# Breakdown voltage and injected carrier in an InGaAs/InP avalanche diode

## Question and conventions

**Find:** the breakdown voltage of a separate absorption and multiplication diode for hole injection and for electron injection.

**Layers**
- p-type contact at $x<0$.
- Undoped InP multiplication layer, $0<x<W$, with $W$ = 1000 nm.
- Sheet of ionised donors at $x=W$, density $\sigma$ = 2.5 × 10¹² cm⁻².
- Undoped InGaAs absorber, $W<x<W+d$, with $d$ = 2000 nm, then the n-type contact.

**Directions.** Electrons drift towards $x=W$, holes towards $x=0$. Holes from the absorber enter the multiplication layer at $x=W$. Electrons from the p-type contact enter at $x=0$.

**Ionisation.** $\alpha$ (electrons) and $\beta$ (holes) are the mean numbers of pairs created per unit path. The model takes them as functions of the local field magnitude $F$:

$$\alpha=A_n e^{-B_n/F},\qquad \beta=A_p e^{-B_p/F}.$$

Assumed parameters:
- $A_n$ = 10⁷ cm⁻¹, $B_n$ = 3.1 × 10⁶ V/cm
- $A_p$ = 5 × 10⁶ cm⁻¹, $B_p$ = 2.5 × 10⁶ V/cm

**Further premises.** Steady state, no recombination in the multiplication layer, no ionisation outside it, and no effect of the mobile charge on the field.

**Voltage.** $V$ is the potential drop across both undoped layers, that is, reverse bias plus built-in potential. Gauss's law at the donor sheet gives

$$V=FW+F_a d,\qquad F_a=\frac{\varepsilon_m F-q\sigma/\varepsilon_0}{\varepsilon_a}.$$

Here $\varepsilon_m$ = 12.34 for InP at 300 K (compiled value, Rakita 2019), and $\varepsilon_a$ = 14 is assumed for the absorber. The formula needs $F_a>0$, which holds at all fields used below.

## Wrong attempt

**This attempt is wrong.**

> The injected carrier type sets the breakdown voltage, so each type gets its own condition. Breakdown occurs when the injected carrier creates one pair per crossing.
>
> Hole injection: $\int_0^W\beta\,dx=1$, so $F_h=B_p/\ln(A_pW)$ = 4.02 × 10⁵ V/cm and $V_h$ = 46.5 V.
>
> Electron injection: $\int_0^W\alpha\,dx=1$, so $F_e=B_n/\ln(A_nW)$ = 4.49 × 10⁵ V/cm and $V_e$ = 59.4 V.
>
> Answer: the diode has two breakdown voltages, $V_h$ and $V_e$.

## Symptom

Let $M(x)$ be the mean final number of pairs, the first one included, when one pair is created at $x$.

Move the starting point from $x$ to $x+dx$. The electron path shortens by $dx$ and the hole path lengthens by $dx$. A pair created in $dx$ brings $M(x)$ pairs in the end. Hence, below breakdown,

$$\frac{dM}{dx}=-(\alpha-\beta)M,\qquad \frac{M(W)}{M(0)}=\exp\left[-\int_0^W(\alpha-\beta)\,dx\right].$$

- $M(W)$ is the gain for hole injection, $M(0)$ the gain for electron injection.
- Their ratio is finite and positive. At $F_h$ the formula gives 1.73.
- If one gain diverges as the voltage rises, the other diverges at the same voltage.

Two breakdown voltages contradict this ratio.

## Faulty line

The faulty line is "Breakdown occurs when the injected carrier creates one pair per crossing". It follows the injected carrier and drops the feedback from the other type.

Check with $\alpha=0$:
- A pair created at $x=0$ makes no further pairs, so $M(0)=1$.
- The ratio then gives $M(W)=\exp\left(\int_0^W\beta\,dx\right)$.
- At $\int_0^W\beta\,dx=1$ this gain equals $e$, which is finite. The attempt claims breakdown there.

Divergence needs both types: holes carry the avalanche back towards $x=0$, electrons carry it forward towards $x=W$.

## Mended derivation

**Step 1: count all descendants.** The electron covers $x$ to $W$, the hole covers $x$ to $0$:

$$M(x)=1+\int_x^W\alpha M\,dx'+\int_0^x\beta M\,dx'.$$

**Step 2: solve for the shape.** Differentiation returns the equation found above. With

$$\varphi(x)=\int_0^x(\alpha-\beta)\,dx'$$

its solution is $M(x)=M(0)\,e^{-\varphi(x)}$.

**Step 3: fix the constant.** At $x=0$ the integral equation reads $M(0)=1+M(0)I_n$. Therefore

$$\boxed{M(x)=\frac{e^{-\varphi(x)}}{1-I_n},\qquad I_n=\int_0^W\alpha\,e^{-\varphi(x)}\,dx}$$

For $I_n<1$ the gain is finite and positive. As $I_n\to1$ from below it diverges at every $x$. Breakdown is $I_n=1$.

**Step 4: start from the hole side.** At $x=W$ the integral equation gives $M(W)=1/(1-I_p)$ with

$$I_p=\int_0^W\beta\,\exp\left[\int_x^W(\alpha-\beta)\,dx'\right]dx.$$

**Step 5: compare the two conditions.** Since $(\alpha-\beta)e^{-\varphi}$ is the derivative of $-e^{-\varphi}$,

$$I_n-e^{-\varphi(W)}I_p=\int_0^W(\alpha-\beta)e^{-\varphi}\,dx=1-e^{-\varphi(W)}.$$

Rearranged:

$$\boxed{1-I_p=e^{\varphi(W)}\,(1-I_n)}$$

The factor $e^{\varphi(W)}$ is finite and positive, so $I_p=1$ holds if and only if $I_n=1$. The injected carrier changes the gain below breakdown, not the breakdown voltage.

**Mixed injection.** For a pair generation rate $g(x)\ge0$ in the layer, the mean gain is

$$\frac{\int_0^W gM\,dx}{\int_0^W g\,dx}=\frac{1}{1-I_n}\,\frac{\int_0^W g\,e^{-\varphi}\,dx}{\int_0^W g\,dx}.$$

The last fraction is finite and positive, so this gain diverges at the same voltage too.

## Breakdown in the uniform field of the diode

For constant $\alpha\ne\beta$,

$$I_n=\frac{\alpha}{\alpha-\beta}\left[1-e^{-(\alpha-\beta)W}\right].$$

Setting $I_n=1$ gives $e^{(\beta-\alpha)W}=\beta/\alpha$, hence

$$W=\frac{\ln(\beta/\alpha)}{\beta-\alpha}=\int_0^\infty\frac{dt}{(t+\alpha)(t+\beta)}.$$

- $I_n<1$ when $W$ is smaller than the right-hand side.
- The integral falls as $\alpha$ and $\beta$ rise. Both rise with $F$, so there is one breakdown field $F_B$.
- For $\beta>\alpha$ the integral lies between $1/\beta$ and $1/\alpha$. The model has $\beta>\alpha$ at $F_h$ and at $F_e$, so $F_h<F_B<F_e$.

The numerical root is $F_B$ = 4.25 × 10⁵ V/cm, with $\alpha W$ = 0.684 and $\beta W$ = 1.40.

## Size of the error

| Condition | $F$ (V/cm) | $V$ (V) |
|---|---|---|
| Wrong, hole injection: $\beta W=1$ | 4.02 × 10⁵ | 46.5 |
| Correct, either injection: $I_n=I_p=1$ | 4.25 × 10⁵ | 52.9 |
| Wrong, electron injection: $\alpha W=1$ | 4.49 × 10⁵ | 59.4 |

- The hole condition puts breakdown too low by 6.4 V, or 12.1 % of the correct $V$.
- The electron condition puts it too high by 6.5 V, or 12.2 %.
- The false split between the two injection types is 12.8 V. The correct split is zero.

A field error $\Delta F$ becomes a voltage error

$$\Delta V=\left(W+\frac{\varepsilon_m}{\varepsilon_a}d\right)\Delta F,$$

so the absorber adds to the error of the multiplication layer.

At the supposed hole breakdown $V_h$, the correct gains are finite: $M(W)$ = 4.33 for hole injection and $M(0)$ = 2.50 for electron injection. At $V_e$ the model gives $I_n$ = 1.63, which exceeds 1: the diode is already past breakdown.

Does the injected carrier type shift the breakdown voltage? The plot shows $1-I_n$ and $1-I_p$, which below breakdown are the reciprocal gains for electron and hole injection, against $V$ at fixed $W$ = 1000 nm, $d$ = 2000 nm and $\sigma$ = 2.5 × 10¹² cm⁻². The curves differ, but both reach zero at the same voltage, 52.9 V, between the wrong values $V_h$ and $V_e$.

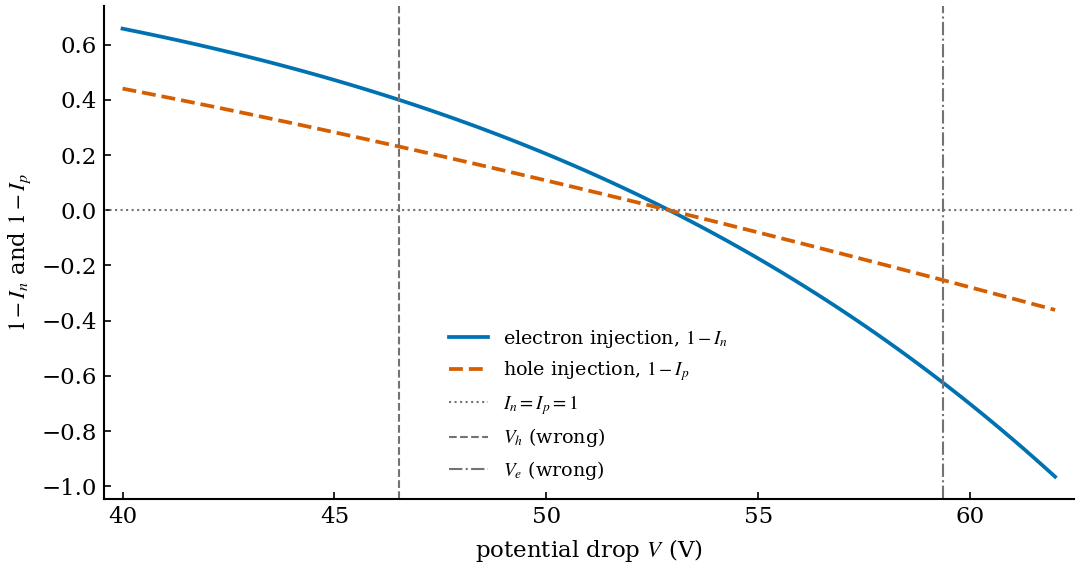

These voltages belong to the model with its assumed ionisation parameters and absorber permittivity. The equality of the two breakdown conditions holds for any integrable $\alpha(x)$ and $\beta(x)$ under the stated premises.